Position and depth of the Ramsauer-Townsend minimum

Consider a slow electron and a molecule modelled by a spherical potential with a polarization tail −α/(2r⁴) and a small negative scattering length. In this model the cross section falls with rising energy, passes through a minimum and rises again. To leading order, the model's scattering length and polarizability α fix both the position and the depth of this Ramsauer-Townsend minimum.

1. Premises and conventions

We use atomic units, ħ = mₑ = e = 4πε₀ = 1. Lengths are in Bohr radii a₀, polarizability volumes in a₀³ and energies in hartrees. An electron of wave number k has energy E = k²/2. A prime means d/dr, and O(…) refers to k → 0.

P1. The electron is nonrelativistic and scatters elastically from a fixed molecule. The interaction is a real, local, spin-independent, spherical potential V(r), bounded inside a core of radius R.

P2. Outside the core, the electron's field 1/r² induces a dipole in a molecule of polarizability α > 0. The energy of that dipole gives V = −α/(2r⁴).

P3. For each angular momentum l, the zero-energy solution that is regular at the origin grows as r^(l+1) at large r. This excludes a state lying at zero energy.

P4. The scattering length A, defined in section 3, is negative. We seek the leading terms as A → 0⁻ at fixed α and R, with the core varying smoothly and P3 holding in the limit too. Partial-wave sums are taken term by term to leading order.

With U defined by V = U/2, the radial wave function u(r), with u(0) = 0, obeys

u″ + [k² − l(l+1)/r² − U]u = 0.   (1)

At large r it is proportional to sin(kr − lπ/2 + δₗ), which defines the phase shift δₗ. Under P1 and P2, the partial-wave formulas for the elastic cross section σ and the momentum-transfer cross section σₘ are

σ = (4π/k²) Σ (2l+1) sin²δₗ,   (2)

σₘ = (4π/k²) Σ (l+1) sin²(δₗ − δₗ₊₁),   (3)

with sums over l ≥ 0. In σₘ, a deflection through the angle θ carries the weight 1 − cos θ, the fraction of forward momentum lost.

2. An equation for the phase shift

Let F = kr jₗ(kr) and G = −kr yₗ(kr), where jₗ and yₗ are the spherical Bessel functions. They solve (1) for U = 0, tend to sin(kr − lπ/2) and cos(kr − lπ/2), and satisfy F′G − FG′ = k. Define C(r) and t(r) by

u = C(F + tG),   u′ = C(F′ + tG′).

Comparison with the large-r form of u shows that t(∞) = tan δₗ. Solving the pair gives

kC = u′G − uG′,   kCt = uF′ − u′F.   (4)

Differentiating and using (1) gives kC′ = UuG and k(Ct)′ = −UuF. Hence kCt′ = −Uu(F + tG), or

t′ = −(U/k)(F + tG)².   (5)

For small kr, F varies as (kr)^(l+1) and G as (kr)^(−l). As k → 0, C is therefore proportional to u′ + lu/r, which by P3 has no zero beyond some radius. Fix a radius ρ beyond both that radius and R. Out to ρ, the functions u, F/k^(l+1) and k^l G are power series in k², so (4) gives

t(ρ) = k^(2l+1) × (a power series in k²).   (6)

It remains to integrate (5) from ρ to infinity, where U = −α/r⁴.

3. The s wave (l = 0)

Substitution shows that, at k = 0 and r > R, equation (1) is solved by

u₀ = r cos(√α/r) − (A/√α) r sin(√α/r).

P3 allows this normalization. At large r, u₀ approaches r − A, which defines the scattering length A. Its value is set by joining u₀ to the solution in the core.

For l = 0 we have F = sin kr and G = cos kr. Writing t = −kb turns (5) into

b′ = −(α/r⁴)[sin(kr)/k − b cos kr]².

At k = 0, equation (4) gives b₀ = r − u₀/u₀′. This function is bounded for r ≥ ρ, tends to A, and obeys b₀′ = −(α/r⁴)(r − b₀)². The difference Δ = b − b₀ starts from Δ(ρ) = O(k²), by (6). Subtracting the two equations gives

Δ′ = α(T₁ + T₂ + T₃ + T₄)/r⁴,   (7)

T₁ = r² − sin²(kr)/k²,
T₂ = b₀[sin(2kr)/k − 2r],
T₃ = b₀² sin²(kr),
T₄ = Δ[sin(2kr)/k − (2b₀ + Δ)cos²(kr)].

With x = kr, the term T₁ contributes αk times the integral of (x² − sin²x)/x⁴ from kρ to infinity. The integrand lies between 0 and 1/3, so moving the lower limit to zero changes the contribution by O(k²). The third derivative of x² − sin²x is 4 sin 2x. Three integrations by parts, whose boundary terms vanish, leave the Dirichlet integral:

∫₀^∞ (x² − sin²x) dx/x⁴ = (2/3) ∫₀^∞ sin(2x) dx/x = π/3.   (8)

Thus T₁ contributes παk/3 + O(k²). The other terms are of higher order:

• |T₂| is at most (4/3)|b₀|k²r³ for kr < 1 and at most 4|b₀|r beyond. It contributes O(k² ln k).

• T₃ is at most b₀²k²r². It contributes O(k²).

• While Δ is bounded, |T₄|/r⁴ is at most a constant times |Δ|/r³. Since 1/r³ is integrable, Grönwall's inequality bounds |Δ| by a constant times the sum of |Δ(ρ)| and the accumulated magnitudes of the first three terms. That sum is O(k), so Δ does stay bounded. Each of the three integrands is at most a constant times k², so |Δ| is at most a constant times k²r. Then T₄ contributes O(k²).

Because tan δ₀ = −k[A + Δ(∞)], we obtain

tan δ₀ = −Ak − (πα/3)k² + O(k³ ln k).   (9)

4. The higher waves (l ≥ 1)

Integrating (5) gives

tan δₗ = t(ρ) + (α/k) ∫ (F + tG)² dr/r⁴,

with r running from ρ to infinity. By (6), t(ρ) is O(k³) or of higher order. Solve by iteration, first dropping tG. With x = kr, the integral term becomes αk² ∫ jₗ²(x) dx/x². Since jₗ varies as x^l near zero, moving the lower limit to zero changes this term by O(k^(2l+1)).

Now jₗ² = (π/2x)J², where J is the Bessel function of order ν = l + 1/2. For ν > 1, the Weber-Schafheitlin formula gives

∫₀^∞ J²(x) dx/x³ = 1/[4(ν − 1)ν(ν + 1)].

Therefore

∫₀^∞ jₗ²(x) dx/x² = πcₗ,   cₗ = 1/[(2l−1)(2l+1)(2l+3)].   (10)

In this first iterate, t is of order k^(2l+1) r^(2l−1) for kr < 1, so tG is of order F/r² there. Restoring tG adds a term of order k^(2l+1) ∫ r^(2l−4) dr, taken from ρ to 1/k. That is O(k³) for l = 1 and O(k⁴) for l ≥ 2. For kr > 1, t is O(k²) and the addition is O(k⁴). With ρ chosen large, each further iteration brings a small factor and leaves these orders unchanged. Hence

tan δₗ = παcₗk² + O(k³),   l ≥ 1.   (11)

The k² term contains α and no property of the core.

5. The zero of the s wave

For A < 0, the two leading terms of (9) have opposite signs. They cancel at

k₀ = 3|A|/(πα),   E₀ = 9A²/(2π²α²).   (12)

Under P4, k₀ tends to zero with A while the constants in the estimates above stay bounded. For k of order k₀, the remainder in (9), divided by either retained term, is of order k₀ ln k₀ and tends to zero. So (12) is the leading term of the position of the zero.

Put z = k/k₀, so that παk = 3|A|z. Equations (9) and (11) become

(tan δ₀)/k = |A|(1 − z),   (tan δₗ)/k = 3|A|cₗz.   (13)

All these tangents tend to zero under P4. To leading order we may then replace sin²δₗ by tan²δₗ in (2), and sin²(δₗ − δₗ₊₁) by (tan δₗ − tan δₗ₊₁)² in (3). At z = 0 both cross sections equal

σ₀ = 4πA².

6. The minimum of the elastic cross section

Inserting (13) into (2) gives

σ/σ₀ = (1 − z)² + 9z² Σ (2l+1)cₗ²,   summed over l ≥ 1.

Because (2l+3)² − (2l−1)² = 8(2l+1), each term is a difference:

(2l+1)cₗ² = (1/8){1/[(2l−1)²(2l+1)²] − 1/[(2l+1)²(2l+3)²]}.

Successive terms cancel, leaving (1/8)(1/9) = 1/72. Completing the square gives

σ/σ₀ = (1 − z)² + z²/8 = (9/8)(z − 8/9)² + 1/9.   (14)

At the s-wave zero, z = 1, the higher waves leave the residual cross section σ₀/8. The p wave (l = 1) has 3c₁² = 1/75 and so supplies 24/25 of it.

The higher-wave part grows with z, while the s-wave part has zero slope at z = 1. The minimum therefore lies below k₀. By (14) it is at z = 8/9:

k = 8|A|/(3πα),   E = 32A²/(9π²α²),   σ = σ₀/9.   (15)

7. The minimum of the momentum-transfer cross section

Since c₁ = 1/15, the l = 0 term of (3) contributes (1 − z − z/5)² to σₘ/σ₀. For l ≥ 1, write D = (2l−1)(2l+1)(2l+3)(2l+5). Then cₗ − cₗ₊₁ = 6/D and cₗ + cₗ₊₁ = 4(l+1)/D, so

(l+1)(cₗ − cₗ₊₁)² = (3/2)(cₗ² − cₗ₊₁²).

Successive terms cancel again, and the sum over l ≥ 1 is (3/2)c₁² = 1/150. Multiplying it by 9z² and adding the l = 0 term gives

σₘ/σ₀ = (1 − 6z/5)² + 3z²/50 = (3/2)(z − 4/5)² + 1/25.   (16)

The minimum is at z = 4/5:

k = 12|A|/(5πα),   E = 72A²/(25π²α²),   σₘ = σ₀/25.   (17)

Under P1 to P4, both minimum energies scale as (A/α)². The relative depths, 1/9 and 1/25, are independent of A and α. The momentum-transfer minimum is the deeper one and lies at the lower energy.

How far do the two cross sections fall, and where do their minima lie relative to the zero of the s wave? The plot shows the leading-order results (14) and (16) on a logarithmic scale against z = k/k₀, a form in which the curves are the same for all A and α. Both start from σ₀ and turn upward before the s wave vanishes at z = 1: σₘ reaches σ₀/25 at z = 4/5, while σ falls only to σ₀/9, at z = 8/9.

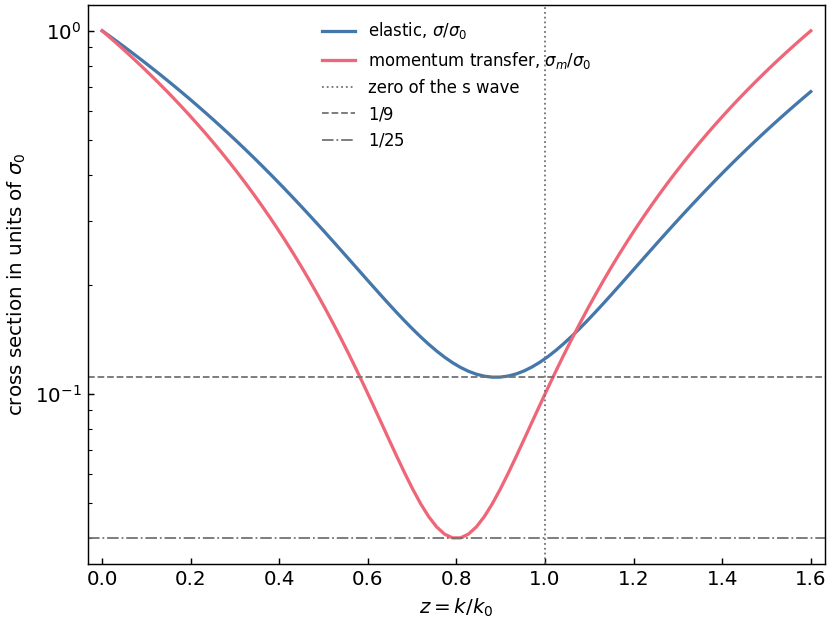

8. Numerical illustration: an electron on a model of C₂H₆

Represent the C₂H₆ molecule by a spherical model obeying P1 to P3, with an assumed polarizability α = 30 a₀³ and an assumed scattering length A = −1.5 a₀. The numbers below are the leading-order values of this model and are not data for ethane. The units convert as a₀ = 0.5292 Å and 1 hartree = 27.21 eV.

The zero-energy cross section is σ₀ = 7.92 Å². Equations (12) and (14) to (17) give:

Point | k (1/a₀) | E (meV) | σ (Å²) | σₘ (Å²)
Minimum of σₘ | 0.0382 | 19.9 | 0.950 | 0.317
Minimum of σ | 0.0424 | 24.5 | 0.880 | 0.411
Zero of the s wave | 0.0477 | 31.0 | 0.990 | 0.792

Let an ideal gas of these model molecules fill a process chamber at pressure p = 10 Pa and temperature T = 300 K. Its number density is n = p/(k_B T) = 2.41 × 10¹⁵ cm⁻³, where k_B is the Boltzmann constant. The momentum-transfer mean free path, defined as 1/(nσₘ), is 5.23 mm in the zero-energy limit. At 19.9 meV it peaks at 131 mm, 25 times that value.